\section*{Tilt that restores plane matching in axiotaxy}

\subsection*{Statement}

Film planes of spacing $d_f$ and substrate planes of spacing $d_s$ meet a flat interface in parallel lines, their traces. Let $\chi_f$ and $\chi_s$ be the angles between the plane normals and the interface normal. The two sets of traces have equal periods if and only if
\begin{equation}
\frac{\sin\chi_f}{d_f}=\frac{\sin\chi_s}{d_s}.
\label{eq:match}
\end{equation}
Write the spacing mismatch as $\varepsilon=(d_f-d_s)/d_s$ and the tilt of the film planes out of parallelism with the substrate planes as $\delta=\chi_f-\chi_s$. Matching is possible if and only if $(1+\varepsilon)\sin\chi_s\le 1$, and the tilt is then
\begin{equation}
\delta=\arcsin\bigl[(1+\varepsilon)\sin\chi_s\bigr]-\chi_s .
\label{eq:tilt}
\end{equation}
For fixed $\chi_s<\pi/2$ and $\varepsilon\to 0$,
\begin{equation}
\delta=\varepsilon\tan\chi_s+O(\varepsilon^2).
\label{eq:linear}
\end{equation}
A film spacing larger than the substrate spacing thus turns the film plane normal away from the interface normal, and a smaller one turns it towards the interface normal.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The interface is the plane $z=0$, with normal $\hat{\mathbf z}$.
\item Both plane normals lie in the $xz$ plane,
\begin{equation}
\boldsymbol\nu_i=\sin\chi_i\,\hat{\mathbf x}+\cos\chi_i\,\hat{\mathbf z},
\qquad 0<\chi_i\le\frac{\pi}{2},\qquad i=f,s .
\label{eq:normal}
\end{equation}
\item The film turns as a rigid body about the $y$ axis, so that $d_f$ is independent of the tilt. The substrate is fixed.
\item Angles in formulas are in radians.
\end{enumerate}

\subsection*{Proof of the matching condition}

The planes of set $i$ are the solutions of
\begin{equation}
\boldsymbol\nu_i\cdot\mathbf r=m\,d_i+c_i,\qquad m=0,\pm1,\pm2,\dots,
\label{eq:planes}
\end{equation}
where $c_i$ fixes the position of the set. Insert \eqref{eq:normal} and put $z=0$:
\begin{equation}
x=\frac{m\,d_i+c_i}{\sin\chi_i}.
\label{eq:traces}
\end{equation}
The traces are lines parallel to $y$. Two neighbours differ by one in $m$, so the trace period is
\begin{equation}
p_i=\frac{d_i}{\sin\chi_i}.
\label{eq:period}
\end{equation}
Setting $p_f=p_s$ and taking reciprocals gives \eqref{eq:match}, and each step can be reversed. When the periods are equal, the two sets of lines differ by a constant shift along $x$. One translation of the film along $x$ removes this shift and brings every film trace onto a substrate trace.

The condition contains the film orientation through $\boldsymbol\nu_f$ alone. A rotation of the film crystal about $\boldsymbol\nu_f$ changes neither $\boldsymbol\nu_f$ nor $d_f$, and therefore preserves the match. The matched orientations form a fibre texture with axis $\boldsymbol\nu_f$. Because $\chi_f>0$, this axis is inclined to the interface normal, which is the defining geometry of axiotaxy.

\subsection*{Proof of the tilt formulas}

With $d_f=(1+\varepsilon)d_s$, condition \eqref{eq:match} becomes
\begin{equation}
\sin\chi_f=(1+\varepsilon)\sin\chi_s .
\label{eq:sine}
\end{equation}
The right side is positive. A solution exists if and only if it does not exceed 1, and it is unique because the sine increases on $0<\chi_f\le\pi/2$. Subtracting $\chi_s$ gives \eqref{eq:tilt}.

For the expansion, let $\chi_s<\pi/2$ and $(1+\varepsilon)\sin\chi_s<1$, and define
\begin{equation}
g(\eta)=\arcsin\bigl[(1+\eta)\sin\chi_s\bigr]
\end{equation}
for $\eta$ between 0 and $\varepsilon$. The argument of the arcsine is linear in $\eta$ and lies between 0 and 1 at both ends, hence throughout the interval. Differentiation gives
\begin{align}
g'(\eta)&=\frac{\sin\chi_s}{\sqrt{1-(1+\eta)^2\sin^2\chi_s}},\\
g''(\eta)&=\frac{(1+\eta)\sin^3\chi_s}{\bigl[1-(1+\eta)^2\sin^2\chi_s\bigr]^{3/2}} .
\label{eq:second}
\end{align}
At $\eta=0$ these yield $g(0)=\chi_s$ and $g'(0)=\tan\chi_s$. Taylor's theorem with integral remainder then reads
\begin{equation}
\delta=\varepsilon\tan\chi_s+\rho,\qquad
\rho=\varepsilon^2\int_0^1(1-u)\,g''(\varepsilon u)\,du .
\label{eq:remainder}
\end{equation}
This proves \eqref{eq:linear}. It also bounds the error. In \eqref{eq:second} the numerator grows with $\eta$ and the denominator falls, so $g''$ is an increasing function. Since $\int_0^1(1-u)\,du=1/2$, for $\varepsilon\ne0$ the remainder lies between
\begin{equation}
\frac{\varepsilon^2}{2}\tan^3\chi_s
\qquad\text{and}\qquad
\frac{\varepsilon^2}{2}\,\frac{(1+\varepsilon)\sin^3\chi_s}{\cos^3\chi_f}.
\label{eq:bounds}
\end{equation}
Both bounds are positive. The linear formula therefore gives too small a value of $\delta$, counted with its sign, for either sign of $\varepsilon$.

The positive sign of the remainder $\rho$ in \eqref{eq:remainder} is illustrated by plotting the exact tilt \eqref{eq:tilt} and its linear part $\varepsilon\tan\chi_s$ against the mismatch, with $\chi_s$ held at $\pi/4$ and at $\pi/3$. Each exact curve touches its straight line at $\varepsilon=0$ and lies above it on both sides. The gap is wider for the larger $\chi_s$.

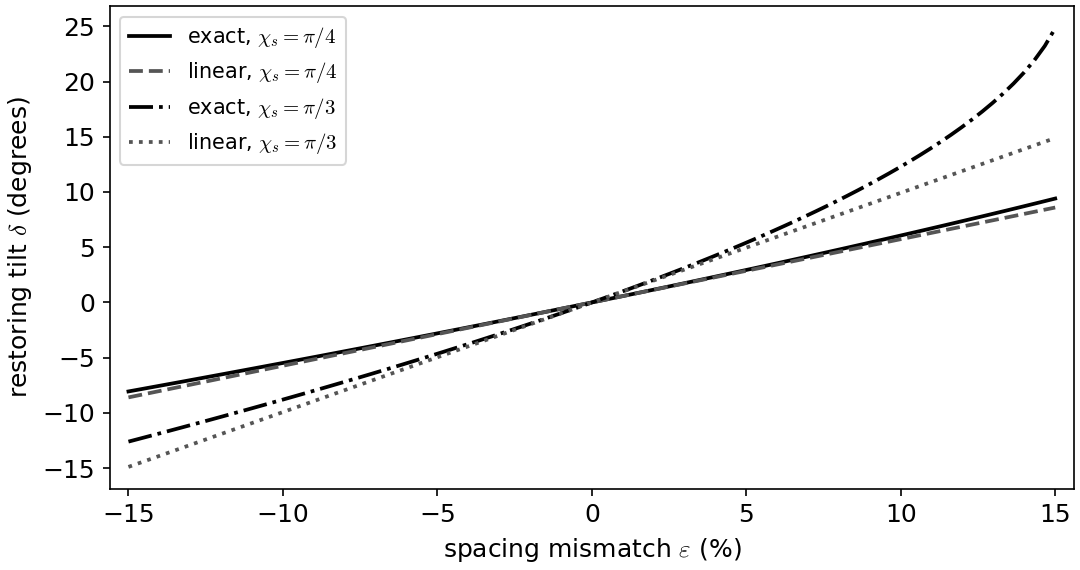

\subsection*{Substrate planes perpendicular to the interface}

For $\chi_s=\pi/2$ the expansion \eqref{eq:linear} does not apply, because $\tan\chi_s$ diverges. Equation \eqref{eq:sine} becomes $\sin(\pi/2+\delta)=\cos\delta=1+\varepsilon$, which requires $\varepsilon\le0$. With $1-\cos\delta=2\sin^2(\delta/2)$ and $\delta\le0$,
\begin{equation}
\delta=-2\arcsin\sqrt{\frac{-\varepsilon}{2}}
\simeq-\sqrt{-2\varepsilon}\qquad(\varepsilon\to0^-).
\label{eq:vertical}
\end{equation}
The tilt now grows as the square root of the mismatch. If $\varepsilon>0$, no tilt restores the match: the trace period of the film is at least $d_f$, which exceeds the substrate period $d_s$.

\subsection*{Misregistry without tilt and with the linear tilt}

Two sets of parallel traces with periods $p_f\ne p_s$ drift out of register and return to it after the beat length $\Lambda$, over which their line counts differ by one:
\begin{equation}
\Lambda=\left|\frac{1}{p_s}-\frac{1}{p_f}\right|^{-1}.
\label{eq:beat}
\end{equation}
Without tilt, $\chi_f=\chi_s$ and $p_f=(1+\varepsilon)p_s$, so
\begin{equation}
\Lambda_0=\frac{1+\varepsilon}{|\varepsilon|}\,p_s .
\label{eq:beat0}
\end{equation}
At the tilt \eqref{eq:tilt} the periods agree and $1/\Lambda=0$. If the film is instead turned by the linear value $\lambda=\varepsilon\tan\chi_s$, the addition theorem gives
\begin{equation}
\frac{\sin(\chi_s+\lambda)}{\sin\chi_s}
=\cos\lambda+\sin\lambda\cot\chi_s
=1+\varepsilon-\frac{\varepsilon^2}{2}\tan^2\chi_s+O(\varepsilon^3).
\end{equation}
Division by $1+\varepsilon$ yields $p_s/p_f$, and hence
\begin{equation}
\frac{1}{\Lambda_1}=\frac{1}{p_s}\left|1-\frac{\sin(\chi_s+\lambda)}{(1+\varepsilon)\sin\chi_s}\right|
=\frac{1}{p_s}\left[\frac{\varepsilon^2}{2}\tan^2\chi_s+O(\varepsilon^3)\right].
\label{eq:beat1}
\end{equation}
The linear tilt removes the part of the misregistry that is of first order in $\varepsilon$.

\subsection*{Illustration: a model of NiSi on Si(001)}

In cubic silicon the normal of $(hkl)$ is $[hkl]$. The angle between $[101]$ and the interface normal $[001]$ obeys $\cos\chi_s=1/\sqrt2$, so $\chi_s=\pi/4$ and $\tan\chi_s=1$. The same angle holds for $(\bar101)$, $(011)$ and $(0\bar11)$. The two remaining members of Si\{110\}, $(110)$ and $(1\bar10)$, are perpendicular to the interface.

Take the $(101)$ planes, with $x$ along $[100]$ and the traces along $[010]$. The model has an assumed substrate plane spacing $d_s=$ 0.19 nm and an assumed mismatch $\varepsilon=$ 1\,\%. The film spacing is then $d_f=$ 0.1919 nm. The results below belong to this model.

\begin{itemize}
\item Without tilt, the trace periods are 0.2687 nm in the substrate and 0.2714 nm in the film. By \eqref{eq:beat0} they return to register every 27.1 nm.
\item Equation \eqref{eq:tilt} gives a restoring tilt $\delta=$ 0.576$^\circ$, away from the interface normal. Both periods are then 0.2687 nm.
\item The linear formula \eqref{eq:linear} gives 0.573$^\circ$. The difference, 50.7 microradians, lies between the bounds \eqref{eq:bounds}, which are 50 and 52.1 microradians.
\item A film turned by the linear value has, from the first equality in \eqref{eq:beat1}, a beat length of 5410 nm.
\end{itemize}

For the perpendicular planes $(110)$ and $(1\bar10)$ the same positive mismatch violates $(1+\varepsilon)\sin\chi_s\le1$. In this model, tilting restores the match to the inclined members of Si\{110\} and cannot restore it to the perpendicular ones.